# Indium back-pressure from cracked ammonia in a nitrogen carrier

## Problem

I consider a model green-emitting In$_x$Ga$_{1-x}$N well grown by metal-organic vapour epitaxy at $T$ = 1000 K and total pressure $P$ = 80 kPa. The carrier is N$_2$, and no H$_2$ is fed. By input pressure I mean $P$ times a species' share of the input molar flow. The ammonia input pressure $p$ is 20 kPa in run 1 and 50 kPa in run 2, where ammonia replaces nitrogen at fixed total input flow. The gallium input pressure is $q_{\rm Ga}$ = 1 Pa in both runs.

The following parameters are assumed, so the results belong to this model:

- The target InN fraction is $x_0$ = 0.25.
- A fraction $d$ = 0.1 of the ammonia cracks to N$_2$ and H$_2$ before reaching the surface, in both runs.
- The alloy is a regular solution with molar excess Gibbs energy $\Omega x(1-x)$ and $\Omega$ = 10 kJ/mol.
- The reaction below has $K$ = 10000, referred to pure solid InN and gases at $p^\circ$ = 100 kPa.

$$\mathrm{In(g)+NH_3(g)\rightleftharpoons InN(alloy)+\tfrac32\,H_2(g)}$$

I want to find (a) the equilibrium In pressure as a function of $p$ and $d$; (b) its value at $x_0$ in both runs; (c) the In input that gives $x_0$ in run 1, and the composition that this input gives in run 2; (d) the cracked fraction at which run 2 would have the back-pressure of run 1.

## Solution

I take the gases as ideal and N$_2$ as inert, with $0<d<1$ fixed by kinetics. The reaction above is at equilibrium at the surface. The metals enter as free atoms in trace amounts, so I let cracking alone set the NH$_3$ and H$_2$ pressures, up to the surface.

### (a) The back-pressure

With $a$ the InN activity, the law of mass action reads

$$K=\frac{a\,(p_{\rm H_2}/p^\circ)^{3/2}}{(p_{\rm In}/p^\circ)(p_{\rm NH_3}/p^\circ)},\qquad p_{\rm In}=\frac aK\,\frac{(p^\circ)^{1/2}\,p_{\rm H_2}^{3/2}}{p_{\rm NH_3}}.\tag{1}$$

One mole of input gas contains $y=p/P$ moles of ammonia. Cracking leaves $(1-d)y$ of it and makes $dy/2$ of N$_2$ and $3dy/2$ of H$_2$. The total becomes $D=1+dp/P$ moles, so at constant $P$

$$p_{\rm NH_3}=\frac{(1-d)p}{D},\qquad p_{\rm H_2}=\frac{3dp}{2D}.$$

Inserting these in (1), I get

$$p_{\rm In}=\frac aK\left(\frac{3d}{2}\right)^{3/2}\frac{\sqrt{p^\circ p}}{(1-d)\sqrt D}.\tag{2}$$

For dilute ammonia $D\to1$, and

$$p_{\rm In}=\frac aK\left(\frac{3d}{2}\right)^{3/2}\frac{\sqrt{p^\circ p}}{1-d}.\tag{3}$$

At fixed $a$, $d$, $T$ and $P$, equation (2) gives

$$\frac{\partial\ln p_{\rm In}}{\partial\ln p}=\frac1{2D}>0.$$

The back-pressure therefore rises with ammonia supply. Both gas pressures in (1) scale as $p/D$, and hydrogen enters with the power $3/2$ against $-1$ for ammonia.

### (b) The two runs

The excess chemical potential of InN in the regular solution is $\Omega(1-x)^2$, so

$$a(x)=x\exp\!\left[\frac{\Omega(1-x)^2}{RT}\right].$$

Here $\Omega/RT$ = 1.20 and $a(x_0)$ = 0.492. For run 1, equation (1) gives

$p_{\rm In}$ = (0.492/10000) × (100 kPa)$^{1/2}$ × (2.93 kPa)$^{3/2}$ / (17.6 kPa) = 0.140 Pa.

| Quantity | Run 1 | Run 2 |
|---|---|---|
| $D$ | 1.0250 | 1.0625 |
| $p_{\rm NH_3}$ (kPa) | 17.6 | 42.4 |
| $p_{\rm H_2}$ (kPa) | 2.93 | 7.06 |
| $p_{\rm In}$ from (2) (Pa) | 0.140 | 0.218 |
| $p_{\rm In}$ from (3) (Pa) | 0.142 | 0.224 |

Multiplying the ammonia input by 2.5 multiplies the back-pressure by 1.55. The dilute form exceeds (2) by the factor $\sqrt D$, that is by 1.2 % and 3.1 %. I continue with (2).

### (c) The composition

I assume that both metals cross the boundary layer with the same mass-transfer coefficient, and that the Ga pressure at the surface is zero. Cracking dilutes each metal input pressure $q$ to $q/D$. The solid takes up the metals in the ratio of their fluxes:

$$\frac{x}{1-x}=\frac{q_{\rm In}/D-p_{\rm In}}{q_{\rm Ga}/D},\qquad q_{\rm In}=q_{\rm Ga}\frac{x}{1-x}+D\,p_{\rm In}(x).\tag{4}$$

For run 1 at $x_0$,

$q_{\rm In}$ = 0.333 Pa + 0.144 Pa = 0.477 Pa.

For run 2, I keep this input and write $Dp_{\rm In}=B\,a(x)$, where (2) gives $B$ = 0.470 Pa. Since

$$\frac{\partial\ln a}{\partial x}=\frac{1-2(\Omega/RT)\,x(1-x)}{x}$$

is positive for $\Omega<2RT$, as here, the required input in (4) rises monotonically from zero to infinity on $0<x<1$, and the root is unique. Because $B\propto\sqrt{pD}$, the root falls as $p$ rises. Solving numerically, I find **$x$ = 0.211** in run 2, against 0.25 in run 1.

To restore $x_0$ in run 2, I need $q_{\rm In}$ = 0.565 Pa, an increase of 18 %.

### (d) The compensating cracked fraction

At fixed $p$ and $a$, equation (2) gives

$$\frac{\partial\ln p_{\rm In}}{\partial\ln d}=\frac32+\frac{d}{1-d}-\frac{D-1}{2D}.$$

This is positive, since $(D-1)/2D<1/2$. Setting (2) for run 2 equal to 0.140 Pa at $x_0$, I obtain **$d$ = 0.0755**. The extra ammonia raises the back-pressure at the target composition unless the cracked fraction drops to this value or below.

Matching run 2 to the back-pressure of run 1 amounts to moving to a lower curve of $p_{\rm In}$ against $p$, which I plot at $x_0$ = 0.25, $T$ = 1000 K and $P$ = 80 kPa. With the assumed $d$ = 0.1, equation (2) rises almost as $\sqrt p$, from 0.140 Pa in run 1 to 0.218 Pa in run 2, and the dilute form (3) lies slightly above it. With the compensating $d$ = 0.0755, the curve reaches the level of run 1 only at the ammonia input of run 2, 50 kPa.

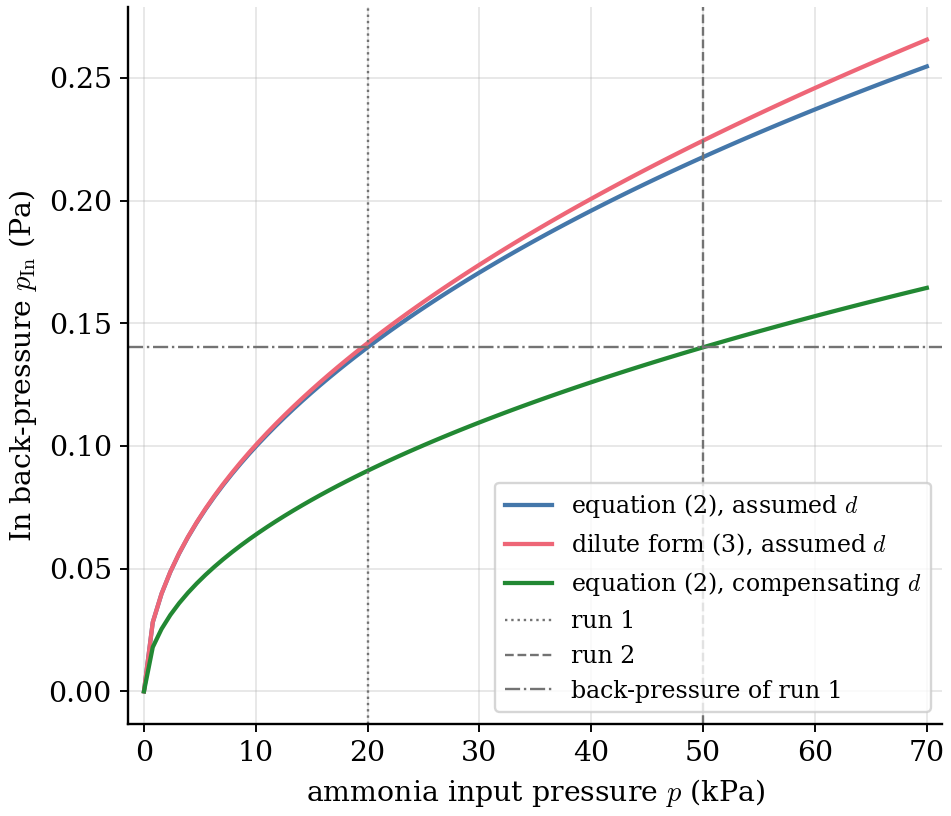

### Check of the trace premise

Depositing all the metal, $s=q_{\rm In}+q_{\rm Ga}$, would consume one NH$_3$ and release $3/2$ H$_2$ per metal atom. In the mole balance $dp$ would become $dp+s$ in the hydrogen term, $(1-d)p$ would become $(1-d)p-s$, and $D$ would become $D-s/2P$. With $s$ = 1.48 Pa, these changes raise $p_{\rm In}$ at $x_0$ by 0.12 % in run 1 and 0.048 % in run 2. Both are less than a hundredth of the 55 % rise between the runs.